Dear colleague,

A well-mixed gas that is cooled through the wall of an exhaust pipe from the absolute temperature $T_1$ to $T_2$ carries on the fraction $(T_2/T_1)^{K\,\mathrm{Pr}}$ of the particles that entered with it, and leaves the rest on the wall. Here $K$ is the thermophoretic coefficient and $\mathrm{Pr}$ the Prandtl number of the gas, both taken as constant. The length of the pipe and the heat-transfer coefficient affect this fraction through $T_2$ and in no other way. I derive this for you below, with a definite meaning for ``well mixed'', and then apply it to silica fume leaving a hot silane oxidation section.

\paragraph{Conventions.}
The coordinate $x$ runs along the flow from the inlet, $x=0$, to the outlet, $x=L$, and the subscripts 1 and 2 refer to these two sections. The pipe has the inner perimeter $\Pi$, and $y$ is the distance from the wall into the gas. All temperatures are absolute. I write $\theta$ for the local gas temperature and $T_w$ for the temperature of the surface that the gas touches. The gas has the density $\rho$, the dynamic viscosity $\mu$, the kinematic viscosity $\nu=\mu/\rho$, the thermal conductivity $k$ and the specific heat at constant pressure $c_p$. Its Prandtl number is
\begin{equation}
\mathrm{Pr}=\frac{\mu c_p}{k}.
\label{eq:pr}
\end{equation}
If $n$ is the number of particles per unit volume, I call $n/\rho$, the number per unit mass of gas, the loading. A parcel of gas that contracts on cooling and keeps its particles changes its $n$ but keeps its loading. The heat flux $q$ and the particle flux $J$ are taken per unit area of wall and counted positive towards the wall.

\paragraph{Premises.}
\begin{enumerate}
\item The flow is steady. The gas is ideal, of fixed composition and mean molecular mass $m$, and at a uniform pressure $p$, so that $\rho\theta=pm/k_B$ at every point, with $k_B$ the Boltzmann constant. The wall is impermeable to gas, so the mass flow $\dot m$ is the same through every section.

\item The energy balance consists of the enthalpy carried by the flow and the heat conducted to the wall. The specific enthalpy $H$ obeys $dH=c_p\,d\theta$. Kinetic and potential energy, viscous heating, radiation, and heats of reaction or condensation are left out.

\item The particles are passive: they contribute nothing to the mass, momentum or heat balance of the gas. Inside the pipe they do not form, grow, merge or break up. A particle that reaches the wall stays there.

\item A particle moves with the gas, and relative to the gas it has the thermophoretic velocity
\begin{equation}
\mathbf{v}=-K\,\nu\,\frac{\nabla\theta}{\theta},\qquad K>0.
\label{eq:drift}
\end{equation}
This equation defines $K$, and its sign sends the particles from hot to cold. Inertia, settling and electric forces are left out. So is Brownian diffusion, until I add it in a separate step.

\item The gas is well mixed in the following sense. Each section consists of a core and a film along the wall. The core carries the whole flow, and mixing keeps its temperature $T(x)$ and its loading $Y(x)$ uniform over the section. Transport along $x$ is by this flow alone. The film, of thickness $\delta$, is thin compared with the radius of the pipe and is treated as a plane layer of gas at rest. Heat crosses it by conduction and particles by the drift \eqref{eq:drift}, both in the direction normal to the wall. Temperature and loading are continuous where the film meets the core, and $\theta=T_w$ at the wall.

\item The wall is colder than the core, $T_w<T$, at every $x$.

\item $K$ and $\mathrm{Pr}$ are constants, and $K$ is the same for all particles.
\end{enumerate}
These premises allow $\mu$, $k$ and $c_p$ to depend on temperature, provided that the combination \eqref{eq:pr} does not. They also allow $\Pi$, $\delta$ and $T_w$ to vary along the pipe. I abbreviate the constant product as
\begin{equation}
a=K\,\mathrm{Pr}.
\label{eq:a}
\end{equation}

\paragraph{Step 1: one gradient drives both fluxes.}
In the film the temperature rises with $y$. By Fourier's law the heat flux towards the wall is
\begin{equation}
q=k\,\frac{d\theta}{dy}.
\label{eq:fourier}
\end{equation}
By \eqref{eq:drift} the particles move towards the wall with the speed $v=(K\nu/\theta)\,d\theta/dy$. Let $Y_f(y)$ be the loading in the film, so that the number density there is $\rho Y_f$. The gas of the film is at rest, and the particle flux is therefore the number density times the drift speed:
\begin{equation}
J=\rho Y_f\,v=K\mu\,\frac{Y_f}{\theta}\,\frac{d\theta}{dy}.
\label{eq:flux}
\end{equation}
The density has dropped out because $\rho\nu=\mu$. Now I replace the gradient by $q/k$, from \eqref{eq:fourier}, and use $\mu/k=\mathrm{Pr}/c_p$, from \eqref{eq:pr}. This gives
\begin{equation}
J=a\,\frac{Y_f}{c_p(\theta)\,\theta}\,q .
\label{eq:local}
\end{equation}
Equation \eqref{eq:local} holds at every depth in the film. It contains neither the film thickness nor the gradient itself, and viscosity and conductivity appear in it through $\mathrm{Pr}$ alone.

\paragraph{Step 2: crossing the film.}
The temperature in \eqref{eq:local} ranges from $T_w$ to $T$, and the loading $Y_f$ is not yet known, so we must find which values to use. Take a slab of the film between $y$ and $y+dy$. In the steady state it stores neither heat nor particles, it has no sources of either, and by premise 5 nothing leaves it along $x$. What enters through one face leaves through the other:
\begin{equation}
\frac{dq}{dy}=0,\qquad \frac{dJ}{dy}=0 .
\label{eq:const}
\end{equation}
With $q$ independent of $y$, I integrate \eqref{eq:fourier} across the film and obtain
\begin{equation}
q=\frac{1}{\delta}\int_{T_w}^{T}k(\theta)\,d\theta\equiv h\,(T-T_w).
\label{eq:h}
\end{equation}
The second form defines the heat-transfer coefficient $h$, which equals $k/\delta$ when $k$ is constant. By premise 6, $q$ is positive.

Since $J$ is also independent of $y$, I may evaluate \eqref{eq:local} at whichever depth I know both the temperature and the loading. That is the edge of the film, $y=\delta$, where the particles enter from the core and where continuity gives $\theta=T$ and $Y_f=Y$. Hence
\begin{equation}
J=a\,\frac{Y}{c_p(T)\,T}\,q .
\label{eq:wall}
\end{equation}
This is the flux that arrives at the wall, expressed through the state of the core and the heat flux.

Equating \eqref{eq:local} and \eqref{eq:wall} gives the loading inside the film,
\begin{equation}
Y_f=Y\,\frac{c_p(\theta)\,\theta}{c_p(T)\,T}.
\label{eq:profile}
\end{equation}
This profile shows you why the core temperature, and not the wall temperature, stands in the denominator of \eqref{eq:wall}. For constant $c_p$ the factor $1/\theta$ in \eqref{eq:local} is larger at the wall than at the edge by $T/T_w$, while the loading is smaller there by $T_w/T$, and the two changes cancel. For constant $c_p$ you can also read the result in terms of the number density. Because $\rho\theta$ is constant, $\rho Y_f$ is then the same throughout the film as in the core, and the drift speed
\begin{equation}
v=\frac{a\,q}{\rho\,\theta\,c_p}=\frac{a\,k_B\,q}{p\,m\,c_p}
\label{eq:speed}
\end{equation}
is the same at every depth.

\paragraph{Step 3: the balances of the core.}
Take the slice of the core between $x$ and $x+dx$. The flow brings in enthalpy at the rate $\dot m H(x)$ and removes it at the rate $\dot m H(x+dx)$. By premise 2 the difference is the heat $q\,\Pi\,dx$ that passes through the film. With $dH=c_p\,dT$ this reads
\begin{equation}
\dot m\,c_p(T)\,\frac{dT}{dx}=-\Pi\,q .
\label{eq:energy}
\end{equation}
As $q>0$, the core temperature falls steadily along the pipe.

The number of particles that pass a section in unit time is the mass flow times the loading, $\dot N=\dot m Y$. By premise 3 this number changes through loss to the wall and through nothing else. The slice loses $J\,\Pi\,dx$ particles in unit time, and $\dot m$ is constant, so
\begin{equation}
\dot m\,\frac{dY}{dx}=-\Pi\,J .
\label{eq:number}
\end{equation}
I define the surviving fraction as the ratio of the particle flow at the outlet to that at the inlet,
\begin{equation}
S=\frac{\dot N_2}{\dot N_1}=\frac{Y_2}{Y_1}.
\label{eq:defS}
\end{equation}

\paragraph{Step 4: eliminating the pipe.}
I insert the wall flux \eqref{eq:wall} into \eqref{eq:number}, and then take $\Pi q$ from \eqref{eq:energy}:
\begin{equation}
\frac{dY}{dx}=-\,a\,\frac{Y}{T}\,\frac{\Pi\,q}{\dot m\,c_p(T)}
=a\,\frac{Y}{T}\,\frac{dT}{dx}.
\label{eq:ode}
\end{equation}
The perimeter, the mass flow and the heat flux have gone, and with the heat flux have gone $h$, $\delta$ and $T_w$. The specific heat has cancelled as well, even if it depends on temperature, because \eqref{eq:wall} and \eqref{eq:energy} both contain it at the same temperature $T$.

Since $a$ is constant, the product rule and \eqref{eq:ode} give
\begin{equation}
\frac{d}{dx}\left(Y\,T^{-a}\right)
=T^{-a}\left(\frac{dY}{dx}-a\,\frac{Y}{T}\,\frac{dT}{dx}\right)=0 .
\label{eq:invariant}
\end{equation}
The quantity $YT^{-a}$ thus has the same value in every section. Equating its values at inlet and outlet, and using \eqref{eq:defS} and \eqref{eq:a}, I arrive at
\begin{equation}
\boxed{\;S=\left(\frac{T_2}{T_1}\right)^{K\,\mathrm{Pr}}\;}
\label{eq:result}
\end{equation}
under premises 1 to 7. The fraction deposited is $1-S$. Because $T_2<T_1$ and $a>0$, $S$ lies between zero and one.

Two pipes that cool the gas between the same two temperatures therefore collect the same fraction of the powder, whatever their lengths, perimeters, mass flows, wall temperatures and distributions of $h$. The reason lies in \eqref{eq:wall}: the number of particles deposited per unit of heat removed, $J/q$, is fixed by the state of the core. A larger heat flux drives the particles to the wall faster, and it shortens the stretch needed for a given fall in temperature in the same proportion.

\paragraph{What this means for your measurements.}
The fraction $S$ compares particle flows. If you count particles per unit volume at the local gas temperature, the contraction of the gas enters too. From $n=\rho Y$ and $\rho_2/\rho_1=T_1/T_2$,
\begin{equation}
\frac{n_2}{n_1}=\frac{T_1}{T_2}\,S=\left(\frac{T_2}{T_1}\right)^{a-1}.
\label{eq:conc}
\end{equation}
For $a<1$ the concentration rises along the pipe although particles are being lost. If instead you bring an inlet sample and an outlet sample to a common temperature and pressure without losing particles, their densities are equal and the ratio of their concentrations is $S$ itself. A plot of $\ln S$ against $\ln(T_2/T_1)$ is then, by \eqref{eq:result}, a straight line through the origin with slope $K\,\mathrm{Pr}$, common to all lengths and flow rates for which the premises hold.

The particles do not interact, so the derivation applies to each size class separately. With a common $K$ every class is thinned by the same factor, and $S$ is also the surviving fraction of the powder mass. If you relax premise 7 so that class $i$ has its own constant $K_i$ and carries the share $f_i$ of the incoming mass, the surviving mass fraction is the sum
\begin{equation}
S_{\mathrm{mass}}=\sum_i f_i\left(\frac{T_2}{T_1}\right)^{K_i\,\mathrm{Pr}},
\label{eq:sizes}
\end{equation}
which again depends on the pipe through the end temperatures alone.

\paragraph{Where length and heat transfer enter.}
To find $T_2$ and the position of the deposit, I now take $\Pi$, $h$, $c_p$ and $T_w$ to be constant. Equations \eqref{eq:h} and \eqref{eq:energy} combine to
\begin{equation}
\frac{dT}{dx}=-\frac{T-T_w}{\ell},\qquad \ell=\frac{\dot m\,c_p}{\Pi\,h},
\label{eq:ell}
\end{equation}
where $\ell$ is the cooling length. The excess $T-T_w$ thus decays exponentially from its inlet value:
\begin{equation}
T(x)=T_w+(T_1-T_w)\,e^{-x/\ell}.
\label{eq:T}
\end{equation}
Setting $x=L$ and inserting the outcome in \eqref{eq:result} gives
\begin{equation}
S=\left[\frac{T_w}{T_1}+\left(1-\frac{T_w}{T_1}\right)e^{-L/\ell}\right]^{a}.
\label{eq:SL}
\end{equation}
Length and heat-transfer coefficient appear in the single combination $L/\ell=\Pi hL/(\dot m c_p)$, which is the one that sets $T_2$. As $L/\ell$ grows, $S$ falls towards the limit
\begin{equation}
S_\infty=\left(\frac{T_w}{T_1}\right)^{a}.
\label{eq:floor}
\end{equation}
No length of pipe removes more than the fraction $1-S_\infty$ by thermophoresis, because the drift dies away together with the temperature difference.

Let $\dot M_1$ be the mass of powder that enters in unit time. Equation \eqref{eq:invariant} holds at every $x$, so the mass flow of powder still airborne there is $\dot M_1\,(T/T_1)^a$. The mass $w$ deposited per unit time and unit length is minus the derivative of this flow. With the chain rule and \eqref{eq:ell},
\begin{equation}
w(x)=\frac{a\,\dot M_1}{\ell}\left(1-\frac{T_w}{T(x)}\right)\left(\frac{T(x)}{T_1}\right)^{a},
\label{eq:w}
\end{equation}
and its integral from $0$ to $L$ is $\dot M_1(1-S)$. Both factors that contain $T$ are positive and decrease as the gas cools, so the deposit grows fastest at the inlet. The inlet rate is proportional to $1/\ell$ and hence to $h$. Of two such pipes with the same $T_1$, $T_w$ and $T_2$, the shorter one gathers the same mass on less length.

Half of the deposit lies upstream of the point $x_{1/2}$ at which the airborne fraction has fallen to $(1+S)/2$. I solve \eqref{eq:result} for the temperature $T_{1/2}$ at that point, and \eqref{eq:T} for the position:
\begin{equation}
T_{1/2}=T_1\left(\frac{1+S}{2}\right)^{1/a},\qquad
x_{1/2}=\ell\,\ln\frac{T_1-T_w}{T_{1/2}-T_w}.
\label{eq:half}
\end{equation}

\paragraph{Dilution ahead of the pipe.}
The derivation used a constant mass flow, so $T_1$ in \eqref{eq:result} is the temperature at which cooling through the wall begins. Suppose that you first add a mass flow $r\dot m$ of particle-free gas at the temperature $T_w$ and with the same properties, and that the mixing is adiabatic and loses no particles. For constant $c_p$ the enthalpy balance is $\dot m c_p(T_1-T_m)=r\dot m c_p(T_m-T_w)$, where $T_m$ is the temperature of the mixture. The particle flow is unchanged by the mixing. If the wall then cools the mixture to a temperature $T_2<T_m$, the surviving fraction is
\begin{equation}
S_{\mathrm{dil}}=\left(\frac{T_2}{T_m}\right)^{a},\qquad
T_m=\frac{T_1+r\,T_w}{1+r}.
\label{eq:dilution}
\end{equation}
For $r>0$ we have $T_m<T_1$, so more powder survives than in the undiluted gas cooled to the same $T_2$.

\paragraph{Adding Brownian diffusion to the film.}
Pure drift leaves the finite loading \eqref{eq:profile} at the wall, whereas diffusing particles that stick on contact have zero loading there. I now show that \eqref{eq:result} is the limit of the diffusing problem as the diffusivity vanishes. I keep the core and the film of premise 5, take $c_p$ and $T_w$ as constant, and add to \eqref{eq:flux} the diffusive flux $\rho D\,dY_f/dy$ towards the wall. Here $D$ is the diffusivity of the particles, and I take the Schmidt number $\mathrm{Sc}=\mu/(\rho D)$ as constant. The wall condition is $Y_f=0$ at $\theta=T_w$.

The temperature rises monotonically across the film and can serve as the coordinate, with $dY_f/dy=(q/k)\,dY_f/d\theta$. Since $\rho D/k=\mathrm{Pr}/(\mathrm{Sc}\,c_p)$, equation \eqref{eq:local} is replaced by
\begin{equation}
\frac{c_pJ}{q}=a\,\frac{Y_f}{\theta}+\varepsilon\,\frac{dY_f}{d\theta},
\qquad \varepsilon=\frac{\mathrm{Pr}}{\mathrm{Sc}} .
\label{eq:difffilm}
\end{equation}
The left side is constant across the film by \eqref{eq:const}. Put $b=a/\varepsilon=K\,\mathrm{Sc}$ and multiply by $\theta^b/\varepsilon$. The right side becomes the derivative of $\theta^bY_f$, and the left side is a constant times $\theta^b$. Integrating from $T_w$ to $\theta$ and using $\varepsilon(b+1)=a+\varepsilon$, I find
\begin{equation}
Y_f=\frac{c_pJ}{(a+\varepsilon)\,q}\;\theta\left[1-\left(\frac{T_w}{\theta}\right)^{b+1}\right].
\label{eq:diffprofile}
\end{equation}
The condition $Y_f=Y$ at $\theta=T$ fixes $J$. The core balances \eqref{eq:energy} and \eqref{eq:number} are unchanged, and their quotient is $dY/dT=c_pJ/q$. Therefore
\begin{equation}
\frac{1}{Y}\frac{dY}{dT}
=\frac{a+\varepsilon}{T\left[1-(T_w/T)^{b+1}\right]}
=\varepsilon\,\frac{d}{dT}\ln\left[\left(\frac{T}{T_w}\right)^{b+1}-1\right].
\label{eq:diffode}
\end{equation}
I integrate from $T_1$ to $T_2$ and take the factor $(T/T_w)^{b+1}$ out of the bracket at each end. The surviving fraction with diffusion is then
\begin{equation}
S_D=\left(\frac{T_2}{T_1}\right)^{a+\varepsilon}
\left[\frac{1-(T_w/T_2)^{b+1}}{1-(T_w/T_1)^{b+1}}\right]^{\varepsilon}.
\label{eq:SD}
\end{equation}
The extra factor $(T_2/T_1)^\varepsilon$ and the bracket are both less than one, so $S_D<S$. The wall temperature now appears explicitly, but length and heat-transfer coefficient still enter through $T_2$ alone. Let $\varepsilon$ tend to zero at fixed $a$ and fixed $T_2>T_w$. Then $b$ grows without bound, both powers of $T_w/T$ vanish, and $S_D$ tends to \eqref{eq:result}. If instead $T_2$ tends to $T_w$ at fixed $\varepsilon$, $S_D$ tends to zero, so the limit \eqref{eq:floor} belongs to particles that do not diffuse.

\paragraph{Silica fume after a silane oxidation section.}
Let a hot section receive 0.0005~mol/s of silane and convert all of it to airborne particles before the pipe begins, by
\begin{equation}
\mathrm{SiH_4}+2\,\mathrm{O_2}\longrightarrow\mathrm{SiO_2}+2\,\mathrm{H_2O}.
\label{eq:reaction}
\end{equation}
Each silane molecule yields one formula unit of silica, of mass 60.08~amu, so the powder enters the pipe at $\dot M_1=30.0$~mg/s. Let the gas flow be $\dot m=0.03$~kg/s at $p=100$~kPa and $T_1=900$~K. The powder then amounts to 0.10\% of the mass flow of gas. The pipe is round, with an inner diameter of 0.1~m and a length $L=10$~m, and its inner surface is held at $T_w=300$~K.

For the gas and the fume I assume a model with the following round, constant parameters: $m=28$~amu, $c_p=1100$~J/(kg\,K), $k=0.05$~W/(m\,K), $\mathrm{Pr}=0.7$, $K=0.5$ and $h=20$~W/(m$^2$\,K). The figures that follow are results of this model under the premises above.

The exponent is $a=0.35$. By \eqref{eq:h} the film is 2.5~mm thick, which is 5.0\% of the radius. At the inlet the heat flux is 12~kW/m$^2$, and by \eqref{eq:speed} the particles cross the film at 11.3~mm/s. The cooling length \eqref{eq:ell} is $\ell=5.25$~m, so that \eqref{eq:T} gives the outlet temperature $T_2=389$~K. The surviving fraction \eqref{eq:result} is
\begin{equation}
S=\left(\frac{T_2}{T_1}\right)^{a}=0.746.
\label{eq:value}
\end{equation}
The wall thus takes 25.4\% of the fume, or 7.63~mg/s. Nevertheless, by \eqref{eq:conc}, you would count 1.72 times as many particles per unit volume at the outlet as at the inlet. With an assumed Schmidt number of 1000, equation \eqref{eq:SD} lowers the surviving fraction by 0.059\% of its value.

The deposition rate \eqref{eq:w} falls from 1.33~mg/(m\,s) at the inlet to 0.343~mg/(m\,s) at the outlet, and by \eqref{eq:half} half of the deposit lies within the first 3.46~m. If you double $h$ and halve $L$, the inlet rate doubles, while $T_2$ and the total deposit stay as they were. If you double $h$ and keep the length, the gas leaves at 313~K and the loss rises to 30.9\%, against the limit of 31.9\% that \eqref{eq:floor} sets for this wall temperature. If you return to the original $h$ and first dilute the exhaust with an equal mass flow of clean gas at the wall temperature, so that $r=1$, the mixture enters at 600~K. By \eqref{eq:dilution}, a pipe that cools it to the original outlet temperature of 389~K then collects 14.0\% of the silica instead of 25.4\%.

The pipe length $L$ is varied in the figure, which shows the surviving fraction \eqref{eq:SL} of the undiluted fume for $h=20$~W/(m$^2$\,K) and for half and twice that value, with $T_1=900$~K, $T_w=300$~K and the other parameters as before. The curves cross the line $S=0.746$ at 5.0, 10 and 20~m, the lengths at which each pipe has cooled the gas to the same $T_2=389$~K. You can see that a larger $h$ only shortens the length needed: all three curves fall towards the same limit, $S_\infty=0.681$.

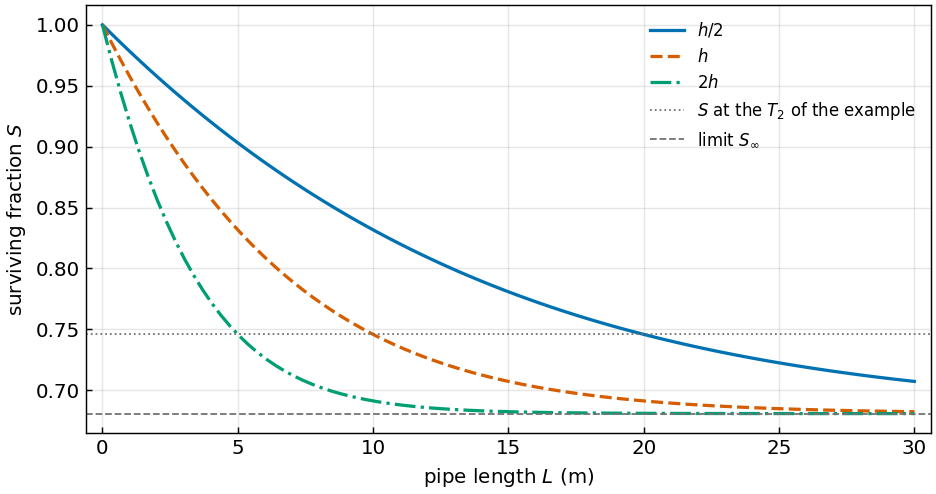

With best regards